# Coherency strain and the semigrand Clapeyron equation

The Clapeyron equation of the semigrand ensemble traces the boundary between two phases of an alloy from their energies and compositions. When it is fed with the energies of the separate, relaxed phases, it rests on the assumption that each phase is free of stress. In a layer whose lattice is locked to a wafer, a phase with a different natural lattice parameter is strained. The resulting correction is governed by one elastic energy per site, which shifts the coexistence line and narrows the miscibility gap.

## The stress-free result

Consider a binary substitutional alloy with a fixed number $N$ of lattice sites, at zero external pressure. Of these sites, $N_B$ hold B atoms and the rest hold A atoms. In the semigrand ensemble an atom may change its species, and the composition is controlled by the difference of chemical potentials, $\Delta\mu=\mu_B-\mu_A$. With Boltzmann's constant $k$ and $\beta=1/kT$, the partition function $\Xi$ and the potential per site $\phi$ are

$$\Xi=\sum_{\text{states}}\exp[-\beta(E-\Delta\mu\,N_B)],\qquad \beta\phi=-\frac{\ln\Xi}{N}.$$

The sum runs over the arrangements of the atoms and their states of motion, whose energies $E$ do not depend on $\beta$ or $\Delta\mu$. Write $\hat x=N_B/N$ for the instantaneous fraction of B, $x=\langle\hat x\rangle$ for its mean, and $e=\langle E\rangle/N$ for the mean energy per site. Differentiating $\ln\Xi$ with respect to $\beta$ brings down $-(E-\Delta\mu N_B)$, and differentiating with respect to $\Delta\mu$ brings down $\beta N_B$. Hence

$$d(\beta\phi)=(e-\Delta\mu\,x)\,d\beta-\beta x\,d\Delta\mu. \tag{1}$$

A second derivative with respect to $\Delta\mu$ gives the variance of the composition in terms of the susceptibility $\chi$:

$$\langle(\hat x-x)^2\rangle=\frac{kT}{N}\,\chi,\qquad \chi=\left(\frac{\partial x}{\partial\Delta\mu}\right)_T. \tag{2}$$

Let $f(x,T)$ be the free energy per site of a homogeneous alloy of fixed composition, and let primes denote derivatives with respect to $x$. For large $N$ the sum is dominated by the minima of $f-\Delta\mu\,x$, at which

$$\phi=f-\Delta\mu\,x,\qquad f'=\Delta\mu,\qquad \chi=\frac{1}{f''},\qquad e=\left(\frac{\partial(\beta f)}{\partial\beta}\right)_x. \tag{3}$$

Each local minimum with $f''>0$ defines a phase. Equations (1) and (2) hold for each phase when the sum is restricted to the states of that phase.

Two phases with compositions $x_1<x_2$ coexist when $\phi_1=\phi_2$ at the same $\beta$ and $\Delta\mu$. A step along the coexistence line must change $\beta\phi_1$ and $\beta\phi_2$ equally. Writing (1) for each phase and subtracting gives the Clapeyron equation,

$$\frac{d\Delta\mu}{d\beta}=\frac{e_2-e_1}{\beta\,(x_2-x_1)}-\frac{\Delta\mu}{\beta}. \tag{4}$$

Ideal mixing is the case in which replacing an A atom by a B atom costs a fixed energy $\Delta\varepsilon$. Then $f=\Delta\varepsilon\,x+kT[x\ln x+(1-x)\ln(1-x)]$, and $f'=\Delta\mu$ gives

$$\frac{x}{1-x}=\exp\frac{\Delta\mu-\Delta\varepsilon}{kT}. \tag{5}$$

This equation has one solution for each $\Delta\mu$, so an ideal mixture has no miscibility gap.

## Where the assumption enters

The condition $\phi_1=\phi_2$ comes from adding the free energies of the two phases. If a fraction $p$ of the sites belongs to phase 2, the total free energy is taken to be

$$\frac{F}{N}=(1-p)\,f(x_1)+p\,f(x_2), \tag{6}$$

with the overall composition $(1-p)x_1+px_2$ held fixed. Introduce $\Delta\mu$ as the Lagrange multiplier of this constraint. Stationarity with respect to $x_1$ and $x_2$ gives $f'(x_1)=f'(x_2)=\Delta\mu$, and stationarity with respect to $p$ gives $\phi_1=\phi_2$.

The stress-free assumption is the choice $f=f_0$ in (6), where $f_0$ is the free energy of a homogeneous alloy that has relaxed to its own lattice parameter. The same choice puts the relaxed energies $e_0=\partial(\beta f_0)/\partial\beta$ into (4). It therefore enters twice: it fixes the point from which the line is traced, and it fixes the slope along which the tracing proceeds.

If the phases are laterally unbounded slabs parallel to the wafer, and the lattice planes run without a break from the wafer through both, they must share one in-plane spacing. When the natural lattice parameter depends on composition, they cannot both be relaxed. We replace the assumption by the following premises.

1. The alloy is cubic and forms a (001) layer on a rigid wafer. It is coherent, meaning free of dislocations, so its in-plane lattice parameter equals the value $a_s$ set by the wafer.
2. The phases are laterally unbounded slabs parallel to the wafer, and the top surface carries no load. Interface and surface energies are left out, which is the limit of thick slabs.
3. The natural lattice parameter is linear in composition, $a(x)=a_s[1+\eta\,(x-x_s)]$. Here $\eta$ is the misfit per unit change of composition and $x_s$ is the composition that matches the wafer.
4. Elasticity is linear and strains are kept to first order in the misfit. The stiffnesses $C_{11}$ and $C_{12}$, the volume per site $v$, and the parameters $\eta$ and $x_s$ are independent of composition and temperature.
5. The function $f_0(x,T)$ continues smoothly to homogeneous states inside the stress-free gap.

## The elastic energy of a clamped slab

A slab of composition $x$ is forced from its natural spacing $a(x)$ to $a_s$ in both in-plane directions. Counting tension as positive, its in-plane strain is

$$u_\parallel=-\eta\,(x-x_s).$$

There is no shear along the cube axes. With a strain $u_\perp$ normal to the wafer, the elastic energy per volume of a cubic crystal is

$$w=\tfrac12C_{11}\,(2u_\parallel^2+u_\perp^2)+C_{12}\,(u_\parallel^2+2u_\parallel u_\perp).$$

The unloaded top surface makes the normal stress vanish in every slab. Setting $\partial w/\partial u_\perp=0$ gives $u_\perp=-2(C_{12}/C_{11})\,u_\parallel$. Substituting this back gives

$$w=Mu_\parallel^2,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}. \tag{7}$$

The constant $M$ is the biaxial modulus, and the in-plane stress is $Mu_\parallel$. Multiplying $w$ by the volume per site gives the free energy of the clamped alloy:

$$f(x,T)=f_0(x,T)+\lambda\,(x-x_s)^2,\qquad \lambda=Mv\eta^2. \tag{8}$$

The strain of each slab is set by the wafer and by its own composition, regardless of the thickness or composition of the other slab. The sum rule (6) therefore still holds, with the $f$ of (8), and so does the condition $\phi_1=\phi_2$. Because $\lambda$ does not depend on temperature, the added term contributes no entropy, and the energy per site becomes $e=e_0+\lambda(x-x_s)^2$.

## The corrected Clapeyron equation

Treat $\lambda$ as a third variable beside $\beta$ and $\Delta\mu$, with $\lambda=0$ describing the stress-free alloy. Since $f-\Delta\mu\,x$ is stationary in $x$, the derivative of $\phi$ with respect to $\lambda$ is the explicit derivative of (8). Equation (1) becomes

$$d(\beta\phi)=(e-\Delta\mu\,x)\,d\beta-\beta x\,d\Delta\mu+\beta\,(x-x_s)^2\,d\lambda. \tag{9}$$

Subtract (9) for phase 1 from (9) for phase 2, set the difference to zero, and use

$$(x_2-x_s)^2-(x_1-x_s)^2=(x_2-x_1)(x_1+x_2-2x_s).$$

At fixed $\lambda$ the result is

$$\left(\frac{\partial\Delta\mu}{\partial\beta}\right)_\lambda=\frac{e_0(x_2)-e_0(x_1)}{\beta\,(x_2-x_1)}-\frac{\Delta\mu}{\beta}+\frac{\lambda\,(x_1+x_2-2x_s)}{\beta}, \tag{10}$$

and at fixed temperature it is

$$\left(\frac{\partial\Delta\mu}{\partial\lambda}\right)_\beta=x_1+x_2-2x_s. \tag{11}$$

In both equations $x_1$ and $x_2$ are the coexisting compositions of the clamped layer, and no expansion in $\lambda$ has been made. The two equations repair the two places where the assumption entered. Integrating (11) from $\lambda=0$ carries a known stress-free coexistence point to a starting point for the layer, provided the gap stays open at that temperature up to the layer's value of $\lambda$. Integrating (10) then traces the layer's line in temperature.

## The first correction

Let a superscript 0 mark values at stress-free coexistence, and let $\delta$ denote the change caused by clamping at fixed temperature. To first order in $\lambda$, equation (11) gives

$$\delta\Delta\mu=\lambda\,(x_1^0+x_2^0-2x_s). \tag{12}$$

The sign follows the position of the wafer relative to the middle of the gap. If $x_s$ lies on the A-rich side of the middle, the B-rich phase is the more strained of the two, and a larger $\Delta\mu$ is needed to keep it in equilibrium. Differentiating (12) shows that the slope of the line changes by $\lambda\,d(x_1^0+x_2^0)/d\beta$.

The compositions follow from the condition $f'=\Delta\mu$, which now reads

$$f_0'(x_i)+2\lambda\,(x_i-x_s)=\Delta\mu,\qquad i=1,2.$$

Expanding about $x_i^0$, with $f_0''(x_i^0)=1/\chi_i^0$, gives

$$\frac{\delta x_i}{\chi_i^0}+2\lambda\,(x_i^0-x_s)=\delta\Delta\mu.$$

When (12) is inserted, $x_s$ cancels:

$$\delta x_1=\lambda\,\chi_1^0\,(x_2^0-x_1^0),\qquad \delta x_2=-\lambda\,\chi_2^0\,(x_2^0-x_1^0). \tag{13}$$

Both susceptibilities are positive, and so is $\lambda$ for an elastically stable crystal with nonzero misfit. Each boundary therefore moves into the gap. The relative change of the width is

$$\frac{\delta(x_2-x_1)}{x_2^0-x_1^0}=-\lambda\,(\chi_1^0+\chi_2^0). \tag{14}$$

By (2), each $\chi_i^0$ equals $N\beta$ times the variance of the composition in the stress-free phase. The means and variances of two stress-free semigrand samples, together with $\lambda$, thus determine the first correction to the two compositions.

The cancellation of $x_s$ holds to all orders. In the expansion $\lambda(x-x_s)^2=\lambda x^2-2\lambda x_sx+\lambda x_s^2$, the wafer appears in a linear term and a constant. The linear term is absorbed by a shift of $\Delta\mu$, and the constant drops out of $\phi_2-\phi_1$. Under the stated premises, a change of the wafer's lattice parameter changes the stresses and the coexistence value of $\Delta\mu$, and leaves the two compositions where they were.

Clamping also changes the fluctuations. Two derivatives of (8) give $f''=f_0''+2\lambda$, so at a given composition and temperature

$$\chi=\frac{\chi^0}{1+2\lambda\chi^0}, \tag{15}$$

where $\chi^0=1/f_0''$ at that composition. The variance in (2) falls by the same factor. For ideal mixing, the corresponding change in (5) is that $\Delta\varepsilon$ is replaced by $\Delta\varepsilon+2\lambda(x-x_s)$.

## A model with a gap

To put a size on the correction we need a form for $f_0$. Take the regular solution,

$$f_0=(\Delta\varepsilon-T\Delta s)\,x+h(x),$$

$$h(x)=\Omega\,x(1-x)+kT\,[x\ln x+(1-x)\ln(1-x)]. \tag{16}$$

The constant $\Omega>0$ is the interaction energy that favours separation. The constants $\Delta\varepsilon$ and $\Delta s$ are the differences in energy and entropy per site between pure B and pure A. The identity

$$(x-x_s)^2=-x(1-x)+(1-2x_s)\,x+x_s^2$$

shows that the clamped alloy is again a regular solution. Its interaction energy is $\Omega-\lambda$, and its energy difference is $\Delta\varepsilon+\lambda(1-2x_s)$.

Apart from its linear term, $f$ is symmetric about $x=1/2$. The two minima of $f-\Delta\mu\,x$ are equally deep when $\Delta\mu$ cancels that linear term, so coexistence lies at

$$\Delta\mu=\Delta\varepsilon-T\Delta s+\lambda\,(1-2x_s). \tag{17}$$

The compositions are $x_1=(1-m)/2$ and $x_2=(1+m)/2$, where $m$ is the width of the gap. Since $x_1+x_2=1$, the shift in (17) agrees with (12).

Equation (17) also satisfies (10). The relaxed energy is $e_0=\Delta\varepsilon\,x+\Omega x(1-x)$, so the first term on the right of (10) is $\Delta\varepsilon/\beta$. The three terms add up to $T\Delta s/\beta=\Delta s/(k\beta^2)$, which is the derivative of (17). In this symmetric model the elastic term of (10) cancels the shift of $-\Delta\mu/\beta$, and the line moves without changing its slope.

The condition $f'=\Delta\mu$ at $x_2$ reads $(\Omega-\lambda)\,m=2kT\operatorname{artanh}m$, or

$$m=\tanh\frac{(\Omega-\lambda)\,m}{2kT}. \tag{18}$$

A positive root exists when the slope of the right side at $m=0$ exceeds one. The gap therefore closes at the critical temperature

$$T_c=\frac{\Omega-\lambda}{2k},\qquad \delta T_c=-\frac{\lambda}{2k}, \tag{19}$$

and the stress-free value is $T_c^0=\Omega/2k$. At fixed $m$, equation (18) makes $T$ proportional to $\Omega-\lambda$. Every point of the phase boundary thus drops in temperature by the same fraction $\lambda/\Omega$.

## The range of the first correction

With (17), the condition $f'=\Delta\mu$ for the A-rich boundary becomes $h'(x_1)=\lambda(1-2x_1)$. Let $m_0$ be the root of (18) for $\lambda=0$. At $x_1^0=(1-m_0)/2$ we have $h'=0$ and

$$h''=\frac{1}{\chi^0}=\frac{4kT}{1-m_0^2}-2\Omega,\qquad h'''=-\frac{16\,kT\,m_0}{(1-m_0^2)^2}.$$

Write $x_1=x_1^0+\delta^{(1)}+\delta^{(2)}$, with terms of first and second order in $\lambda$. Collecting equal orders gives

$$h''\delta^{(1)}=\lambda m_0,\qquad h''\delta^{(2)}+\tfrac12h'''\,(\delta^{(1)})^2=-2\lambda\,\delta^{(1)}.$$

The first of these reproduces (13). The second gives the ratio $\rho$ of the next term to the one that is kept:

$$\delta^{(1)}=\lambda\,m_0\chi^0,\qquad \rho=\frac{\delta^{(2)}}{\delta^{(1)}}=\lambda\chi^0\left[\frac{8kT\,m_0^2\,\chi^0}{(1-m_0^2)^2}-2\right]. \tag{20}$$

The first correction describes the shift when $|\rho|\ll1$. Two limits show what this requires.

At low temperature $m_0\to1$ and $\chi^0\to(1-m_0^2)/4kT$, so $\rho\to\lambda/2kT$. The elastic energy must be small compared with the thermal energy.

Near the critical point, put $t=1-T/T_c^0$. Expanding (18) gives $m_0^2\approx3t$, and hence $\chi^0\approx1/(4\Omega t)$. The bracket in (20) tends to one, so

$$\rho\approx\frac{\lambda}{4\Omega t}=\frac{|\delta T_c|}{4\,(T_c^0-T)}. \tag{21}$$

The distance from the stress-free critical temperature must be large compared with the shift of that temperature.

## Size of the correction in a model Fe–Cr layer

Take A as Fe and B as Cr on one body-centred cubic lattice. The compiled stiffnesses of Fe at 300 K are $C_{11}$ = 232.2 GPa and $C_{12}$ = 135.6 GPa (Sha 2006). By premise 4 the model uses them at every composition and temperature. The remaining parameters are assumed:

- an interaction energy $\Omega$ = 0.16 eV, with no separate magnetic term in $f_0$;
- a misfit $\eta$ = 0.006;
- a volume per site $v$ = 0.012 nm³;
- a wafer that matches pure Fe, $x_s$ = 0.

The constants $\Delta\varepsilon$ and $\Delta s$ drop out of every shift. The numbers that follow rest on the assumed parameters and belong to the model.

Equation (7) gives $M$ = 209 GPa, and (8) gives $\lambda$ = 0.565 meV. This is 0.353 % of $\Omega$, and the whole phase boundary drops in temperature by that fraction. The critical temperature falls from 928.4 K to 925.1 K, a drop of 3.28 K. The coexistence value of $\Delta\mu$ rises by 0.565 meV at every temperature at which the two phases coexist.

The table gives the Cr content of the Fe-rich phase and its increase on clamping, in atomic per cent. The first-order shift comes from (20), and the full shift comes from solving (18) with and without $\lambda$. The Cr-rich boundary moves by the same amount in the opposite direction.

| $T$ (K) | Stress-free $x_1^0$ (at.%) | First-order shift (at.%) | Full shift (at.%) | $\rho$ |
|---|---|---|---|---|
| 600 | 6.25 | 0.0879 | 0.0886 | 0.0083 |
| 700 | 11.5 | 0.159 | 0.160 | 0.0089 |
| 800 | 19.6 | 0.293 | 0.296 | 0.011 |
| 900 | 35.0 | 0.816 | 0.845 | 0.034 |

The shift grows down the table because the susceptibility rises faster than the gap narrows. It stays below one atomic per cent in all four rows, and the first correction reproduces it to within 5 %.

At 700 K, equation (14) gives a narrowing of the gap by 0.41 % of its width. The Cr-rich slab then carries a compressive in-plane stress of magnitude 1.11 GPa.

For a semigrand sample of $N$ = 2000 sites at that temperature, equation (2) gives a root-mean-square fluctuation of 1.05 at.% in each stress-free phase. This is larger than the shift of the boundary. The balance between the phases responds more strongly, because their statistical weights are $W_i=\exp(-N\beta\phi_i)$. If $\Delta\mu$ is left at its stress-free coexistence value, equation (9) gives, to first order in $\lambda$ and leading order in $N$,

$$\ln\frac{W_2}{W_1}=-N\beta\lambda\,(x_2^0-x_1^0)(x_1^0+x_2^0-2x_s). \tag{22}$$

For this sample the logarithm is −14.4, so the clamped sample is found almost entirely in the Fe-rich phase. Raising $\Delta\mu$ by the amount (12) restores the balance.

## The same correction in a model semiconductor alloy

The derivation carries over to a cubic compound semiconductor in which A and B share one sublattice, with $N$ counting the sites of that sublattice. Keep the same assumed $\Omega$, so that the stress-free gap is unchanged. Assume a biaxial modulus of 120 GPa, a volume per mixing site of 0.045 nm³ and a misfit of 0.03.

These values give $\lambda$ = 30.3 meV, which is 54 times the value for the Fe–Cr model. The squared misfit supplies a factor of 25 in this ratio. By (19) the critical temperature falls by 176 K, to 752 K.

At 600 K the first correction raises the solubility of B by 4.72 at.%, while the full solution of (18) raises it by 8.05 at.%. Here $\rho$ = 0.45, and the first correction supplies less than two thirds of the shift, so the boundary has to be found from (10) and (11) or from (18). At 800 K the stress-free equation predicts two phases, with 19.6 and 80.4 at.% of B. That temperature lies above the critical temperature of the clamped model layer, which is a single phase at every composition.

The miscibility gap of the clamped semiconductor model lies well inside the stress-free gap and closes below the horizontal line at 800 K, while the boundary of the clamped Fe–Cr model almost coincides with the stress-free one. The curves are the full solutions of (18) for $\Omega$ = 0.16 eV, with $\lambda=0$ for the stress-free alloy, 0.565 meV for Fe–Cr and 30.3 meV for the semiconductor, and two phases coexist below each curve. Clamping lowers the boundary by the same fraction $\lambda/\Omega$ at every composition, 0.35 % for Fe–Cr and 19 % for the semiconductor.

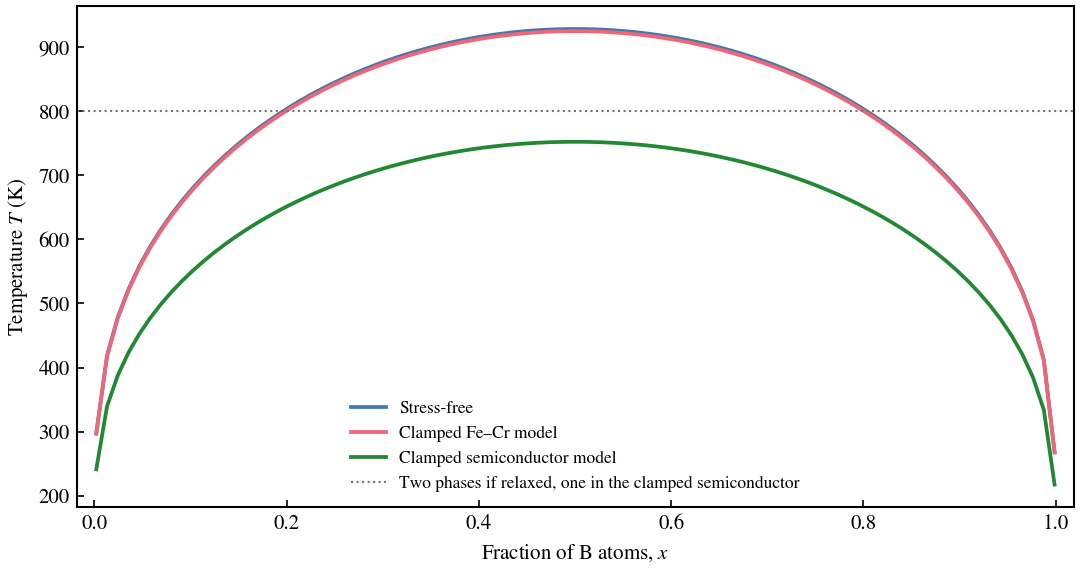

